## Limits and scaling of the square-lattice spectrum: a c(2×2) oxygen layer on Ni(100)

### Model and dimensional analysis

In a c(2×2) overlayer every second site of the square site lattice is occupied. The oxygen atoms therefore form a square lattice with one atom per primitive cell and a spacing $a$ equal to $\sqrt2$ times the site spacing. The model takes a rigid substrate and one displacement per oxygen atom, along the surface normal. A spring $K_0$ ties each atom of mass $M$ to its site, and a spring $K$ couples the normal displacements of nearest oxygen neighbours. Plane waves then give

$$\omega^2=\omega_0^2+\frac{K}{M}\,(4-2\cos q_xa-2\cos q_ya),\qquad \omega_0^2=\frac{K_0}{M}.$$

The squared frequencies fill an interval of length $\omega_L^2=8(K/M)$ above $\omega_0^2$. Let $G(\omega^2)$ be the density of modes in $\omega^2$, per atom and normalised to one.

The variables $\omega^2, M, K, K_0$ contain two independent dimensions, mass and time, so they form two dimensionless groups, $M\omega^2/K$ and $K_0/K$. Since $K_0$ merely shifts $\omega^2$, the two groups enter $G$ through one combination:

$$G(\omega^2)=\frac{1}{\omega_L^2}\,D(x),\qquad x=\frac{\omega^2-\omega_0^2}{\omega_L^2},\qquad 0<x<1 .$$

The spacing $a$ drops out because $q_xa$ and $q_ya$ are integrated over full periods. At fixed springs all frequencies scale as $M^{-1/2}$.

### The scaling function

With $X=q_xa$, $Y=q_ya$ and $s=1-2x$, the condition on a mode is $(\cos X+\cos Y)/2=s$. Hence

$$D=\frac1{\pi^2}\int_0^\pi\!\!\int_0^\pi dX\,dY\;\delta\!\left(x-\frac{2-\cos X-\cos Y}{4}\right).$$

Take $0<s<1$. The $Y$ integral gives $4/\sin Y$, with $Y$ fixed by the condition on the mode. Setting $\cos X=s+v$, so that $\cos Y=s-v$, turns the rest into

$$D=\frac4{\pi^2}\int_{-(1-s)}^{1-s}\frac{dv}{\sqrt{[(1-s)^2-v^2]\,[(1+s)^2-v^2]}}=\frac{8}{\pi^2(1+s)}\,\mathcal K\!\left(\frac{1-s}{1+s}\right),$$

where the last step uses $v=(1-s)\sin\theta$ and the convention $\mathcal K(k)=\int_0^{\pi/2}d\theta\,(1-k^2\sin^2\theta)^{-1/2}$, with $k$ the modulus. Landen's transformation simplifies this to

$$D(x)=\frac{4}{\pi^2}\,\mathcal K(k),\qquad k^2=1-s^2=4x(1-x).$$

The replacement $X\to\pi-X$, $Y\to\pi-Y$ changes the sign of $s$, so $D(x)=D(1-x)$ and the formula also holds for $s<0$.

### Regimes in frequency

**Band edges.** Expanding the integrand of $\mathcal K$ in $k^2$ gives $\mathcal K=\frac{\pi}{2}(1+k^2/4+\dots)$. Near the lower edge

$$D=\frac2\pi\,\bigl[1+x+O(x^2)\bigr],$$

and near the upper edge $x$ is replaced by $1-x$. $G$ therefore jumps by $2/(\pi\omega_L^2)$ at both edges.

**Band centre.** For $0<s<1$ the substitution $t=\cot\theta$ gives

$$\mathcal K=\int_0^\infty\frac{dt}{\sqrt{(1+t^2)(s^2+t^2)}}=2\int_0^{\sqrt s}\frac{dt}{\sqrt{(1+t^2)(s^2+t^2)}},$$

because $t\to s/t$ exchanges the ranges below and above $\sqrt s$. In the last integral $1+t^2$ lies between 1 and $1+s$. As $s\to0$ the result tends to $2\,\mathrm{arsinh}(s^{-1/2})$, and so to $L=\ln(4/s)$.

The correction follows from the differential equation of the complete elliptic integral,

$$\frac{d}{ds}\!\left[s(1-s^2)\frac{d\mathcal K}{ds}\right]=s\,\mathcal K .$$

Inserting $\mathcal K=L+s^2(\alpha L+\beta)$ and comparing terms of order $s$ yields $4\alpha=1$ and $2+4\beta-4\alpha=0$. Thus $\alpha=1/4$, $\beta=-1/4$, and

$$D\simeq\frac4{\pi^2}\left[L+\frac{s^2}{4}(L-1)\right],\qquad L=\ln\frac{4}{|s|}.$$

The divergence lies at $x=1/2$, that is at $\omega_s^2=\omega_0^2+\omega_L^2/2$.

**Crossover.** The leading terms $2/\pi$ and $4L/\pi^2$ are equal at $|s|=4e^{-\pi/2}$, which is $x=$ 0.0842 in the lower half of the band. With the first corrections included, the two forms meet at $x_*=$ 0.123, where both fall short of the full $D$ by 2.0 percent.

The edge form follows the full $D$ near $x=0$ and drops away from it towards the band centre, while the centre form starts too low and merges with the full curve as the peak is approached. The three are plotted against $x$ in the lower half of the band, up to just short of the divergence, and the vertical line marks the crossing at $x_*$. No spring constant or mass has to be fixed, because $D$ depends on $x$ alone.

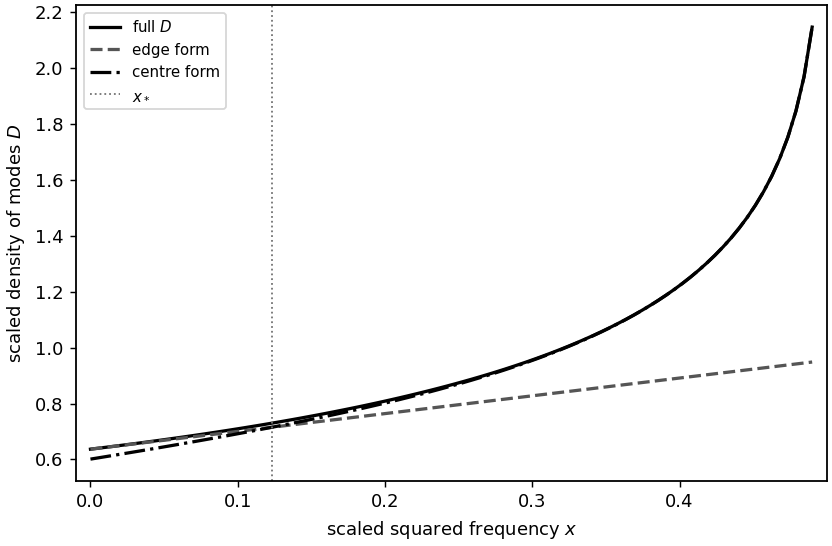

| $x$ | full $D$ | edge form | centre form |
|---|---|---|---|
| 0.01 | 0.643 | 0.643 | 0.610 |
| 0.123 | 0.730 | 0.715 | 0.715 |
| 0.25 | 0.874 | 0.796 | 0.870 |
| 0.45 | 1.50 | 0.923 | 1.50 |

The leading logarithm also fixes the width of the peak. $D$ exceeds $n$ times its edge value for $|s|<4e^{-n\pi/2}$, asymptotically for large $n$, so the window shrinks exponentially with the height demanded.

### Regimes in the spring ratio

The density in frequency is $g(\omega)=2\omega\,G(\omega^2)$. Its width is governed by $r=\omega_L/\omega_0=\sqrt{8(K/K_0)}$:

$$W=\omega_0\left(\sqrt{1+r^2}-1\right).$$

**Stiff site spring, $r\ll1$.** Expansion of the root gives

$$W=\frac{\omega_L^2}{2\omega_0}\left(1-\frac{r^2}{4}+\dots\right).$$

The logarithmic peak lies at the fraction $(\omega_s-\omega_0)/W=\frac12+r^2/16+\dots$ of the band. As $K\to0$ at fixed $K_0$, $G$ tends to $\delta(\omega^2-\omega_0^2)$: its mean is $\omega_0^2+\omega_L^2/2$ and its standard deviation is $\omega_L^2/4$.

**Weak site spring, $r\gg1$.** Here

$$W=\omega_L-\omega_0+\frac{\omega_0^2}{2\omega_L}+\dots,$$

and the peak fraction is $\frac{1}{\sqrt2}\left[1-(\sqrt2-1)/r+\dots\right]$. The lower step of $g$ is $4\omega_0/(\pi\omega_L^2)$, which vanishes as $K_0\to0$, although the step of $G$ stays finite. At $K_0=0$ the low-frequency form is

$$g(\omega)=\frac{4\omega}{\pi\omega_L^2}\left(1+\frac{\omega^2}{\omega_L^2}+\dots\right).$$

**Crossover.** The leading widths $\omega_L^2/(2\omega_0)$ and $\omega_L$ are equal at $r=2$, that is at $K_0/K=2$.

### Numbers for the oxygen layer

The oxygen mass is $M=$ 15.999 amu. The springs are assumed model parameters, $K_0=$ 50 N/m and $K=$ 2 N/m, so the following values belong to the model. Since $K_0/K>2$, the layer is on the stiff side of the crossover, with $r^2=$ 0.320.

| Quantity | Value in meV |
|---|---|
| lower edge $\hbar\omega_0$ | 28.6 |
| logarithmic peak $\hbar\omega_s$ | 30.8 |
| upper edge $\hbar\sqrt{\omega_0^2+\omega_L^2}$ | 32.8 |
| width $\hbar W$ | 4.25 |
| width, leading stiff form | 4.57 |
| width, with first correction | 4.20 |

The edge form of $D$ gives way to the centre form at 29.1 meV, and the reverse change occurs at 32.3 meV. Per atom and unit energy, the density $g/\hbar$ jumps by 0.139 meV$^{-1}$ at the lower edge and by 0.160 meV$^{-1}$ at the upper edge. The two steps differ by the factor $\sqrt{1+r^2}$ that comes from $g=2\omega G$.

For $n=3$ the leading logarithm gives an energy window of width $\hbar\,(4e^{-3\pi/2})\,\omega_L^2/(2\omega_s)=$ 0.152 meV around the peak, to first order in the window. Inside it $G$ exceeds three times its edge value.

If $K_0$ is set to zero at the same $K$, the band runs from zero to $\hbar\omega_L=$ 16.2 meV. If $K$ and $K_0$ are multiplied by a common factor, every energy in the table grows by the square root of that factor, while $r$ and the shape of the spectrum stay fixed.